# The power-law ridge where two freezing fronts meet

A laser pulse melts a long stripe of a thin film through its full thickness, and the stripe then freezes from its two edges toward its centre. If the solid is less dense than the liquid, each slice that freezes pushes some liquid into the remaining pool. The pool narrows, its level rises, and the solid that forms later is taller. We derive the resulting surface profile from conservation of mass, obtain the dimensions of the ridge, and evaluate them for a model germanium stripe.

## 1. Conventions and premises

The stripe is straight and uniform along its length, so masses and volumes are taken per unit length. The coordinate $x$ runs across the stripe, with $x=0$ on the centre line and the edges at $x=\pm W$. **All heights are measured from the base on which the film lies.** The mass densities of solid and liquid are $\rho_s$ and $\rho_l$.

The premises are these.

1. **Initial state.** Liquid fills the region $-W<x<W$ to a height $h_0$. The base is flat, rigid and impermeable.
2. **Two vertical fronts.** Freezing proceeds by two plane, vertical fronts at $x=\pm s(t)$. They start at $s=W$ and move inward with speed $v=-ds/dt>0$, which may vary in time. No solid nucleates in the pool or grows up from the base.
3. **Level liquid.** At each instant the liquid has one height $H$ across the whole pool, and this height changes continuously.
4. **Inherited height.** The solid that forms at a front takes the height of the liquid there. It neither moves nor deforms afterwards.
5. **Constant densities and conserved mass.** Both densities are constants, and no material evaporates or spills out of the pool.

By symmetry it is enough to treat the half $x>0$, where $x$ is the distance from the line on which the fronts meet. Let $h(x)$ be the final height of the solid. Premise 4 links the history of the pool to this profile:

$$
H=h(s)\quad\text{when the front is at } x=s. \tag{1}
$$

We define the dimensionless density contrast

$$
a=1-\frac{\rho_s}{\rho_l}. \tag{2}
$$

It is positive for a material that expands on freezing and negative for one that contracts. Since both densities are positive, $a<1$.

## 2. The mass balance

When the front is at $s$, the half stripe consists of a rectangle of liquid, of width $s$ and height $h(s)$, and of the solid between $s$ and $W$. By premise 5 their masses add up to the initial mass:

$$
\rho_l\,s\,h(s)+\rho_s\int_s^W h(x)\,dx=\rho_l\,W h_0. \tag{3}
$$

The height is continuous by premise 3, so the integral is a differentiable function of $s$. Equation (3) then shows that $h(s)$ is itself differentiable for $s>0$.

Differentiate (3) with respect to $s$. The product rule applies to the first term. In the second term $s$ is the lower limit of the integral, which brings a minus sign. The right side is constant. Thus

$$
\rho_l\left(h+s\,\frac{dh}{ds}\right)-\rho_s\,h=0.
$$

Dividing by $\rho_l$ and using (2) gives

$$
s\,\frac{dh}{ds}=-a\,h. \tag{4}
$$

Each factor in (4) can be traced to a small advance $\delta$ of the front. The new solid occupies a volume $h\delta$, but its mass came from a liquid volume $(\rho_s/\rho_l)h\delta$. The difference, $a h\delta$, is liquid that has been displaced. Spread over a pool of width $s$, it raises the level by $a h\delta/s$ to first order in $\delta$. Since the advance changes $s$ by $-\delta$, this is the statement made by (4).

## 3. Integration to the power law

Separate the variables in (4) and integrate from the start of freezing, where $s=W$ and $h=h_0$, to the moment when the front reaches $x$:

$$
\int_{h_0}^{h(x)}\frac{dh}{h}=-a\int_W^x\frac{ds}{s},
\qquad
\ln\frac{h(x)}{h_0}=a\ln\frac{W}{x}.
$$

Exponentiating gives the profile of the frozen stripe:

$$
\boxed{\,h(x)=h_0\left(\frac{W}{x}\right)^{a},\qquad a=1-\frac{\rho_s}{\rho_l},\qquad 0<x\le W\,} \tag{5}
$$

The other half is its mirror image. The sign of $a$ decides the shape:

- For $a>0$ the height grows toward the meeting line, and a **ridge** forms.
- For $a=0$ the surface stays flat at $h_0$.
- For $a<0$ the height falls to zero at the meeting line, and a **groove** forms.

Time does not appear in (3), so the front speed does not appear in (5). Two cooling histories that both satisfy the premises leave the same profile, however different their durations.

On logarithmic axes, (5) is a straight line of slope $-a$. Each halving of the distance to the meeting line multiplies the height by $2^a$. The heights at two distances $x_1$ and $x_2$ therefore determine the exponent without knowledge of $h_0$ or $W$:

$$
a=\frac{\ln\left[h(x_1)/h(x_2)\right]}{\ln(x_2/x_1)}. \tag{6}
$$

## 4. Two checks on the result

### The flow that keeps the pool level

Let $u(x,t)$ be the liquid velocity in the $x$ direction, averaged over the depth. For a liquid of constant density, local conservation of mass reads

$$
\frac{\partial H}{\partial t}+\frac{\partial (Hu)}{\partial x}=0.
$$

From (1), (4) and $ds/dt=-v$, the level rises at the rate $dH/dt=avH/s$. Because $H$ is independent of $x$, the continuity equation becomes $\partial u/\partial x=-av/s$. Symmetry requires $u=0$ on the centre line, so

$$
u=-a\,v\,\frac{x}{s}. \tag{7}
$$

At the front, (7) gives $u=-av$. The same quantity follows separately from the mass flux through the front. In the frame of the front, liquid arrives with velocity $u+v$ and solid leaves with velocity $v$. Equal mass fluxes require

$$
\rho_l\,(u+v)=\rho_s\,v,
$$

which again gives $u=-av$. For $a>0$ the liquid ahead of each front thus moves toward the centre at the fraction $a$ of the front speed.

### Freezing in finite slices

Take $a>0$ and divide the half stripe into $N$ slices of equal width. Suppose $n\ge2$ slices are still liquid, at height $H_n$. Freeze the outermost one at this height and let the remaining liquid level out. After cancelling the slice width, the mass balance is

$$
\rho_l\,(n-1)H_{n-1}=\rho_l\,nH_n-\rho_s H_n,
$$

so that $H_{n-1}=H_n\left[1+a/(n-1)\right]$. Starting from $H_N=h_0$ and repeating the step gives

$$
H_n=h_0\prod_{k=n}^{N-1}\left(1+\frac{a}{k}\right). \tag{8}
$$

Now let $N$ and $n$ grow at fixed $n/N=x/W$. The logarithm of each factor is $a/k$ plus a remainder of order $1/k^2$. The remainders sum to a quantity of order $1/n$, which vanishes in the limit, while the sum of $a/k$ tends to $a\ln(N/n)$. Hence $H_n$ tends to $h_0(W/x)^a$, in agreement with (5).

## 5. Dimensions of the ridge

From here on we take $0<a<1$.

### Finite mass beneath the peak

The height (5) grows without bound as $x\to0$. Its integral nevertheless converges, because $a<1$:

$$
\int_0^x h(x')\,dx'=\frac{h_0W^a\,x^{1-a}}{1-a}=\frac{x\,h(x)}{1-a}. \tag{9}
$$

Setting $x=W$ and using $1-a=\rho_s/\rho_l$ gives a solid mass $\rho_s h_0W/(1-a)=\rho_l h_0W$. This is the whole initial mass, so none is left concentrated on the meeting line.

### Comparison with the original film

Add the premise that the liquid came from a solid film of thickness $d$ and density $\rho_s$, melted in place with no loss of mass. Then $\rho_s d=\rho_l h_0$, and

$$
h_0=(1-a)\,d,\qquad h(x)=(1-a)\,d\left(\frac{W}{x}\right)^a. \tag{10}
$$

By (9), the mean height of the refrozen stripe equals $d$. At its edge the stripe has height $h_0$, which lies a step $ad$ below the unmelted film. The central ridge is therefore flanked by two troughs.

The surface crosses the original level at the distance $x_*$ where $h(x_*)=d$. Solving (10) for it gives

$$
x_*=W\,(1-a)^{1/a}. \tag{11}
$$

As $a\to0$, the quantity $\ln(1-a)/a$ tends to $-1$, so $x_*\to W/e$. A small density contrast thus lowers the ridge at a given position toward the original level, while its full width $2x_*$ remains a finite fraction of the stripe.

The cross-sectional area standing above the original surface, counting both sides, follows from (9) with $h(x_*)=d$:

$$
A=2\int_0^{x_*}(h-d)\,dx=2\left(\frac{x_*d}{1-a}-x_*d\right)=\frac{2a}{1-a}\,x_*d. \tag{12}
$$

Since the mean height is $d$, the two troughs together lack this same area.

### Mean height of the central core

A finite measure of the ridge height can be obtained under weaker premises. Suppose that premises 2 to 4 hold until the pool has shrunk to a half-width $c$. Equation (5) then holds for $c\le x\le W$, since its derivation at a given $x$ uses no later stage of freezing.

At that moment the half pool contains the mass $\rho_l\,c\,h(c)$. Let it freeze in any shape, without voids, within the same width. Its mean height $\bar h_c$ must satisfy $\rho_s\,c\,\bar h_c=\rho_l\,c\,h(c)$, and so

$$
\bar h_c=\frac{h(c)}{1-a}=d\left(\frac{W}{c}\right)^a. \tag{13}
$$

This mean is independent of the shape of the tip, and the highest point of the core is at least this high. The share of the stripe's mass that lies in the core is

$$
f=\frac{c\,h(c)}{Wh_0}=\left(\frac{c}{W}\right)^{1-a}. \tag{14}
$$

Equation (13) shows how the film and stripe dimensions enter. At fixed $W$ and $c$, the core height is proportional to the film thickness. At fixed $d$ and $c$, doubling the stripe width multiplies it by $2^a$.

## 6. Numerical illustration: a model germanium stripe

Consider a model of a germanium film that expands on freezing, with an assumed density ratio $\rho_s/\rho_l$ of 0.95. The film is 100 nm thick, and the molten stripe has a half-width of 1000 nm. Premises 1 to 5 are taken to hold down to an assumed core half-width $c$ of 10 nm. The results rest on these two assumed parameters and are those of the model.

The exponent from (2) is $a$ = 0.050. By (10), melting lowers the surface to $h_0$ = 95.0 nm, and freezing then produces the following profile.

| Distance $x$ (nm) | Height $h$ (nm) | Height above the original surface, $h-d$ (nm) |
|---|---|---|
| 1000 | 95.0 | -5.0 |
| 500 | 98.4 | -1.6 |
| 100 | 106.6 | 6.6 |
| 30 | 113.2 | 13.2 |
| 10 | 119.6 | 19.6 |

Each halving of the distance raises the height by 3.53 percent. At $x$ = 100 nm, the slice formula (8) with $N$ = 200 gives 106.71 nm, compared with 106.59 nm from the power law.

By (11), the surface crosses its original level at $x_*$ = 358 nm, so the ridge is 717 nm wide at that level. By (12), its cross-section above that level is 3770 nm², and the two troughs supply this area.

A steep rise close to the meeting line gives way to a wide, shallow trough beyond $x_*$, where the surface lies below the original level $d$ and falls to $h_0$ at the edge. The curve is the profile (10) for one half of the model stripe, with $a$ = 0.050 and $d$ = 100 nm, drawn from the core boundary at $c$ = 10 nm to the edge at $W$ = 1000 nm. The height axis is greatly stretched relative to the distance axis.

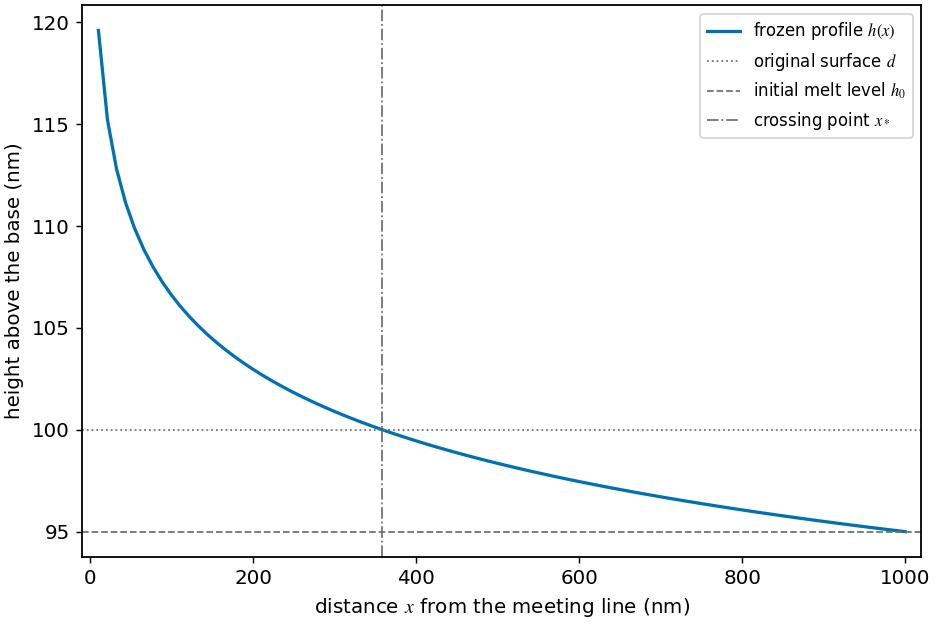

By (14), the core holds 1.26 percent of the mass. Its mean height from (13) is 125.9 nm. The centre of the model stripe thus stands on average 25.9 nm above the original film surface, while its edges lie 5.0 nm below it.